# Pairing in a two-dimensional electron band: from Cooper pairs to bound pairs

A two-dimensional parabolic band with a short-range attraction has a closed mean-field solution for its paired ground state at zero temperature. Two energies fix it: the Fermi energy $E_F$, which measures the sheet density, and the binding energy $E_b$ of two electrons in the otherwise empty band. The derivation below gives

$$\Delta=\sqrt{2E_FE_b},\qquad \mu=E_F-\frac{E_b}{2},$$

where $\Delta$ is the pairing amplitude and $\mu$ the chemical potential. It also gives the momentum at which an excitation costs least energy, and it shows that pairing in this model requires a two-body bound state.

## 1. Premises and conventions

1. There is one isotropic band with energy $\varepsilon_k=\frac{1}{2}\hbar^2k^2/m$, measured from the band bottom. Each momentum state holds two spins.
2. The states kept in the model have $0\le\varepsilon_k\le\Lambda$. The cutoff $\Lambda$ stays finite through the algebra and goes to infinity at the end, with $E_b$ and $E_F$ held fixed.
3. Electrons of opposite spin and opposite momentum scatter with a strength $-g/A$ that does not depend on momentum. Here $A$ is the area, and $g>0$ means attraction. This is the s-wave channel: the pair amplitude has no dependence on the direction of $\mathbf k$.
4. The temperature is zero, the area is taken to infinity, and the ground state is approximated by the best state of BCS product form. This last premise is the mean-field approximation.

The Hamiltonian, with $\mu$ times the electron number subtracted, is

$$H-\mu N=\sum_{k,\sigma}\xi_k\,c^\dagger_{k\sigma}c_{k\sigma}-\frac gA\sum_{k,k'}c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}c_{-k'\downarrow}c_{k'\uparrow},\qquad \xi_k=\varepsilon_k-\mu .\tag{1}$$

Sums over momentum become energy integrals. Since $d^2k=2\pi k\,dk$ and $d\varepsilon=\hbar^2k\,dk/m$,

$$\frac1A\sum_k\;\to\;\int\frac{d^2k}{(2\pi)^2}=N_0\int_0^\Lambda d\varepsilon,\qquad N_0=\frac{m}{2\pi\hbar^2}.\tag{2}$$

$N_0$ is the density of states per spin and per area. It is independent of energy, which is what makes the integrals below elementary.

The Fermi energy is defined through the sheet density $n$: it is the energy up to which $n$ electrons would fill the band without interaction. Two spins give

$$n=2N_0E_F,\qquad 0<E_F<\Lambda.\tag{3}$$

With interaction, $\mu$ can differ from $E_F$, and $E_F$ remains a label for the density.

## 2. Two electrons in the empty band

Place two electrons in the band in the state $\sum_k\varphi_k\,c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}|0\rangle$ and ask for an energy $-E_b$ below the band bottom. With $\mu=0$ in (1), the Schrödinger equation reads

$$2\varepsilon_k\varphi_k-\frac gA\sum_{k'}\varphi_{k'}=-E_b\varphi_k .$$

The sum is a constant, independent of $k$. Write $C=A^{-1}\sum_{k'}\varphi_{k'}$, so that

$$\varphi_k=\frac{gC}{2\varepsilon_k+E_b}.$$

Here $C$ cannot vanish, because then every $\varphi_k$ would vanish. Summing this expression over $k$, dividing by $A$ and cancelling $C$ gives the bound-state condition

$$\frac1g=N_0\int_0^\Lambda\frac{d\varepsilon}{2\varepsilon+E_b}=\frac{N_0}{2}\ln\!\left(1+\frac{2\Lambda}{E_b}\right).\tag{4}$$

The right side falls continuously from infinity to zero as $E_b$ rises from zero to infinity. Hence each $g>0$ has one binding energy, and $g\le0$ has none. Solving (4) for it,

$$E_b=\frac{2\Lambda}{e^{2/(N_0g)}-1}.\tag{5}$$

An arbitrarily weak attraction therefore binds two electrons in this model. The reason is visible in (4): the constant density of states makes the integral diverge at its lower end when $E_b\to0$.

## 3. The many-electron ground state

### The energy to be minimised

The BCS product state is

$$|\Psi\rangle=\prod_k\left(u_k+v_k\,c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}\right)|0\rangle,\qquad u_k^2+v_k^2=1 .$$

The coefficients may be taken real and non-negative. Relative phases between different $k$ leave the first term of (1) unchanged and can only reduce the magnitude of the summed pair amplitude, by the triangle inequality. For attraction this cannot lower the energy.

Each spin state at $k$ is occupied with probability $v_k^2$. For $k\ne k'$ the interaction term has expectation value $u_kv_ku_{k'}v_{k'}$. For $k=k'$ it has $v_k^2$ instead of $u_k^2v_k^2$. The difference, $v_k^4$, contributes to the energy per area at most $(g/A^2)\sum_kv_k^2=\frac{1}{2}gn/A$ in magnitude, which vanishes as $A\to\infty$. The grand potential per area is then

$$\omega=\frac1A\sum_k2\xi_kv_k^2-gS^2,\qquad S=\frac1A\sum_ku_kv_k .\tag{6}$$

### Separating the momenta

The term $S^2$ couples all momenta. For $g>0$ a completed square removes the coupling. For any real $D$,

$$\frac{D^2}{g}-2DS+gS^2=\frac{(D-gS)^2}{g}\ge0,$$

so that

$$-gS^2=\min_D\left(\frac{D^2}{g}-2DS\right),$$

with the minimum at $D=gS$. Inserting this into (6) turns the task into a joint minimisation over $D$ and all pairs $(u_k,v_k)$. The order of two minimisations can be exchanged, so first hold $D\ge0$ fixed. Each momentum then contributes the quadratic form

$$2\xi_kv_k^2-2Du_kv_k=\begin{pmatrix}u_k&v_k\end{pmatrix}\begin{pmatrix}0&-D\\-D&2\xi_k\end{pmatrix}\begin{pmatrix}u_k\\v_k\end{pmatrix}.$$

On normalised vectors its minimum is the lower eigenvalue of the matrix. The characteristic equation $\lambda^2-2\xi_k\lambda-D^2=0$ gives

$$\lambda_-=\xi_k-E_k,\qquad E_k=\sqrt{\xi_k^2+D^2}.$$

The corresponding eigenvector has

$$v_k^2=\frac{1}{2}\left(1-\frac{\xi_k}{E_k}\right),\qquad u_kv_k=\frac{D}{2E_k}.\tag{7}$$

Substitution confirms it: $\xi_k(1-\xi_k/E_k)-D^2/E_k=\xi_k-E_k$.

### The gap equation

What remains is a function of the single variable $D$:

$$\omega(D)=\frac{D^2}{g}+N_0\int_0^\Lambda(\xi-E)\,d\varepsilon .$$

Its derivative is

$$\frac{d\omega}{dD}=2D\left[\frac1g-N_0\int_0^\Lambda\frac{d\varepsilon}{2E}\right].$$

The bracket increases with $D$, because $E$ does. If it vanishes at some $D=\Delta>0$, the derivative is negative below $\Delta$ and positive above it. That point is then the global minimum over $D\ge0$. The condition is the gap equation

$$\frac1g=N_0\int_0^\Lambda\frac{d\varepsilon}{2E},\qquad E=\sqrt{(\varepsilon-\mu)^2+\Delta^2}.\tag{8}$$

### The number equation

Two spins with occupation $v_k^2$ each give the density. Using (7) and (3),

$$2E_F=\frac{n}{N_0}=\int_0^\Lambda\left(1-\frac{\xi}{E}\right)d\varepsilon .\tag{9}$$

Equations (4), (8) and (9) determine $\Delta$ and $\mu$ once $E_b$ and $E_F$ are given.

## 4. Solving the two equations

### The integrals

Denote the values of $E$ at the two ends of the band by

$$R_0=\sqrt{\mu^2+\Delta^2},\qquad R_\Lambda=\sqrt{(\Lambda-\mu)^2+\Delta^2}.$$

Since $\ln(\xi+E)$ has the derivative $1/E$ with respect to $\varepsilon$, and $E$ has the derivative $\xi/E$,

$$\int_0^\Lambda\frac{d\varepsilon}{E}=\ln\frac{R_\Lambda+\Lambda-\mu}{R_0-\mu},\qquad \int_0^\Lambda\left(1-\frac\xi E\right)d\varepsilon=\Lambda-R_\Lambda+R_0 .$$

Four combinations make the algebra linear:

$$p=R_0+\mu,\quad q=R_0-\mu,\quad P=R_\Lambda+(\Lambda-\mu),\quad Q=R_\Lambda-(\Lambda-\mu).$$

All four are positive for $\Delta>0$. Their definitions imply

$$pq=PQ=\Delta^2,\qquad p-q=2\mu,\qquad P-Q=2(\Lambda-\mu).\tag{10}$$

### Eliminating the coupling

Equations (4) and (8) both express $1/g$. Equating them and using the first integral gives

$$\frac Pq=r,\qquad r=1+\frac{2\Lambda}{E_b}.\tag{11}$$

The number equation (9) becomes

$$p-Q=2E_F.\tag{12}$$

Adding the last two relations of (10) gives $(P-q)+(p-Q)=2\Lambda$. With (12) this is

$$P-q=2(\Lambda-E_F).$$

Insert $P=rq$ from (11). Since $r-1=2\Lambda/E_b$,

$$q=E_b\left(1-\frac{E_F}{\Lambda}\right).\tag{13}$$

Next, $Q=pq/P=p/r$, so (12) reads $p(1-1/r)=2E_F$. Since $1-1/r=2\Lambda/(2\Lambda+E_b)$,

$$p=2E_F\left(1+\frac{E_b}{2\Lambda}\right).\tag{14}$$

### The solution for finite and infinite cutoff

From (10), $\mu=(p-q)/2$ and $\Delta^2=pq$. Therefore

$$\mu=E_F-\frac{E_b}{2}+\frac{E_FE_b}{\Lambda},\qquad \Delta^2=2E_FE_b\left(1-\frac{E_F}{\Lambda}\right)\left(1+\frac{E_b}{2\Lambda}\right).\tag{15}$$

These values do satisfy the original equations. Set $P=rq$ and $Q=p/r$ with $p$ and $q$ from (13) and (14). Then $PQ=\Delta^2$ and $P-Q=2(\Lambda-\mu)$, and these two relations fix the positive numbers $P$ and $Q$ to be the ones defined above.

Letting $\Lambda\to\infty$ at fixed $E_b$ and $E_F$ gives the result

$$\boxed{\;\Delta=\sqrt{2E_FE_b},\qquad \mu=E_F-\frac{E_b}{2}\;}\tag{16}$$

and, from $R_0=(p+q)/2$,

$$R_0=\sqrt{\mu^2+\Delta^2}=E_F+\frac{E_b}{2}.\tag{17}$$

In this limit (5) requires $g\to0$: the bare coupling disappears from the result, and the binding energy takes its place.

The finite-cutoff form also shows the dependence on coupling. Inserting (5) into (15) gives

$$\Delta=\frac{\sqrt{E_F(\Lambda-E_F)}}{\sinh\left[1/(N_0g)\right]}.\tag{18}$$

For $N_0g\to0$ at fixed $\Lambda$ this tends to $2\sqrt{E_F(\Lambda-E_F)}\,e^{-1/(N_0g)}$, whereas (5) tends to $2\Lambda e^{-2/(N_0g)}$. The gap carries half the exponent of the binding energy, in agreement with the square root in (16).

## 5. Why pairing needs a bound state

Equation (11) can be read as a statement about existence. In the limit $\Lambda\to\infty$, (13) becomes

$$\sqrt{\mu^2+\Delta^2}-\mu=E_b .$$

For $\Delta\ne0$ the left side is positive, so a paired solution comes with a positive two-body binding energy.

The case $g\le0$ closes the argument. The interaction term in (6) is then $|g|S^2\ge0$. The first term is smallest when states with $\xi_k<0$ are filled and those with $\xi_k>0$ are empty. This choice has $S=0$, so it minimises both terms at once, and the ground state within the product form is unpaired. The case $g\le0$ is also the one without a bound state, as Section 2 shows.

Conversely, every $g>0$ gives a bound state, and (15) then gives a paired solution at every density with $0<E_F<\Lambda$. Within the premises, a two-body bound state is thus both necessary and sufficient for s-wave pairing. The proof uses the momentum-independent coupling of premise 3.

## 6. The excitation spectrum

Breaking a pair creates two quasiparticles. To find the cost of one, put a single electron in the state $k\uparrow$ and leave $-k\downarrow$ empty. The pair state at $k$ is then blocked. Its contribution $\xi_k-E_k$ is lost and the electron contributes $\xi_k$. The change is

$$\xi_k-(\xi_k-E_k)=E_k=\sqrt{(\varepsilon_k-\mu)^2+\Delta^2}.$$

The value of $D$ may be kept fixed in this step: $\omega$ is stationary in $D$, and blocking one momentum in an infinite area shifts $D$ by an amount of order $1/A$, which changes the total energy by a term of order $1/A$.

The position of the minimum follows from the sign of $\mu$, with (16) and (17) inserted:

- **$E_b<2E_F$, so $\mu>0$.** The square $(\varepsilon_k-\mu)^2$ can vanish. The minimum lies on a ring of radius
$$k_{\min}=\frac{\sqrt{2\mu m}}{\hbar}=k_F\sqrt{1-\frac{E_b}{2E_F}},\qquad k_F=\frac{\sqrt{2E_Fm}}{\hbar},$$
and the minimum energy is $\Delta$.
- **$E_b\ge2E_F$, so $\mu\le0$.** Now $\varepsilon_k-\mu$ is non-negative and grows with $k$. The minimum lies at $k=0$, and its energy is $R_0=E_F+E_b/2$.

At $E_b=2E_F$ the ring has shrunk to a point, and both expressions for the minimum energy equal $2E_F$. For $E_b>2E_F$ the parameter $\Delta$ is smaller than the excitation gap, because $R_0^2=\Delta^2+\mu^2$.

The occupation at the band bottom follows the same change. From (7) at $\varepsilon=0$,

$$v_0^2=\frac{R_0+\mu}{2R_0}=\frac{2E_F}{2E_F+E_b}.\tag{19}$$

It tends to 1 for $E_b/E_F\to0$, equals $1/2$ at the threshold and tends to 0 for $E_b/E_F\to\infty$.

The two limits identify the ends of the crossover. For $E_b/E_F\to0$, $\mu\to E_F$ and $\Delta/E_F\to0$: this is the BCS end, a filled Fermi sea with a small gap at its edge. For $E_b/E_F\to\infty$, $\mu/E_b\to-1/2$ and $\Delta/E_b\to0$. Then $u_kv_k\to\Delta/(2\varepsilon_k+E_b)$, which has the momentum dependence of the two-electron bound state $\varphi_k$. This is the BEC end, a condensate of bound pairs.

## 7. The energy gained by pairing

The energy per area at fixed density, $e=\omega+\mu n$, follows from (6) with $gS^2=\Delta^2/g$ and (8):

$$\frac{e}{N_0}=\int_0^\Lambda\left[\varepsilon\left(1-\frac\xi E\right)-\frac{\Delta^2}{2E}\right]d\varepsilon .$$

An antiderivative of the integrand is

$$G(\varepsilon)=\frac{\varepsilon^2}{2}-\frac{\xi E}{2}-\mu E .$$

At the lower limit, $G(0)=-\mu R_0/2$. At large $\varepsilon$, the expansions $\xi E\to\xi^2+\Delta^2/2$ and $E\to\xi$ give $G\to\mu^2/2-\Delta^2/4$. Hence, for $\Lambda\to\infty$,

$$\frac{e}{N_0}=\frac{\mu(\mu+R_0)}{2}-\frac{\Delta^2}{4}=\mu E_F-\frac{E_FE_b}{2}=E_F^2-E_FE_b .$$

The unpaired Fermi sea has $e/N_0=2\int_0^{E_F}\varepsilon\,d\varepsilon=E_F^2$. Pairing therefore lowers the energy per area by

$$N_0E_FE_b=\frac{nE_b}{2}=\frac{N_0\Delta^2}{2}.\tag{20}$$

This is $E_b$ for every two electrons, at any ratio $E_b/E_F$. It also confirms that the paired state lies below the Fermi sea at equal density.

## 8. Numerical illustration: a shallow electron pocket

The setting is the shallow electron pocket of FeSe, represented by a single parabolic pocket that obeys the premises above. Its Fermi energy is set to 10 meV. The effective mass is assumed to be 3 free-electron masses. Two binding energies are assumed, 1 meV and 40 meV, one on each side of the threshold $E_b=2E_F$, which lies at 20.0 meV. The results belong to this model.

Equation (3) gives a sheet density of 1.25 × 10¹³ cm$^{-2}$, and $k_F$ is 0.887 nm$^{-1}$. Equations (16), (17) and (19) give, for infinite cutoff:

| Quantity | Weaker binding | Stronger binding |
|---|---|---|
| $E_b$ (meV) | 1 | 40 |
| $\Delta$ (meV) | 4.47 | 28.3 |
| $\mu$ (meV) | 9.50 | −10.0 |
| Minimum excitation energy (meV) | 4.47 | 30.0 |
| $k_{\min}$ (nm$^{-1}$) | 0.865 | 0 |
| Occupation $v_0^2$ | 0.952 | 0.333 |

In the weaker case the chemical potential is positive and the excitation minimum lies on a ring. In the stronger case the chemical potential is negative and the minimum lies at $k=0$.

The excitation energy $E_k$ is plotted against $k$ for binding energies of 1, 5, 20 and 40 meV, with the Fermi energy held at 10 meV, the mass at 3 free-electron masses and the cutoff infinite. As $E_b$ grows, the minimum rises and moves inward from the ring. It reaches $k=0$ at the threshold $E_b=2E_F$ and stays there for stronger binding.

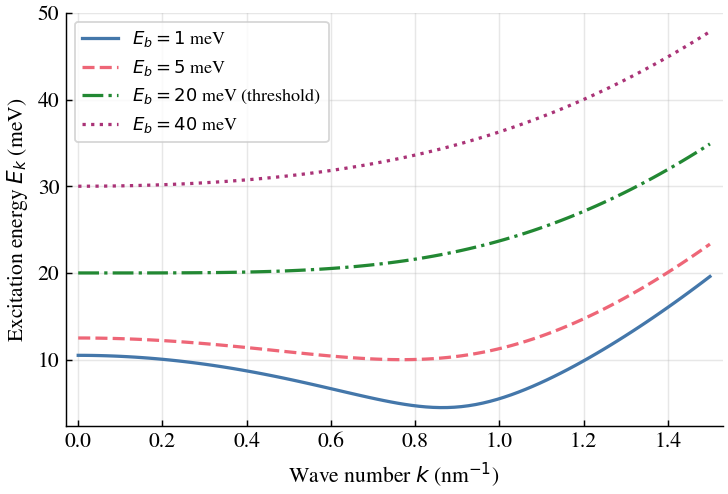

The effect of a finite cutoff follows from (15). With an assumed $\Lambda$ of 200 meV and the weaker binding, $\Delta$ becomes 4.36 meV and $\mu$ becomes 9.55 meV. Equation (4) gives the corresponding dimensionless coupling $N_0g=$ 0.334. By (20), in the limit of infinite cutoff, pairing with the weaker binding lowers the energy by 0.0627 meV per nm$^2$.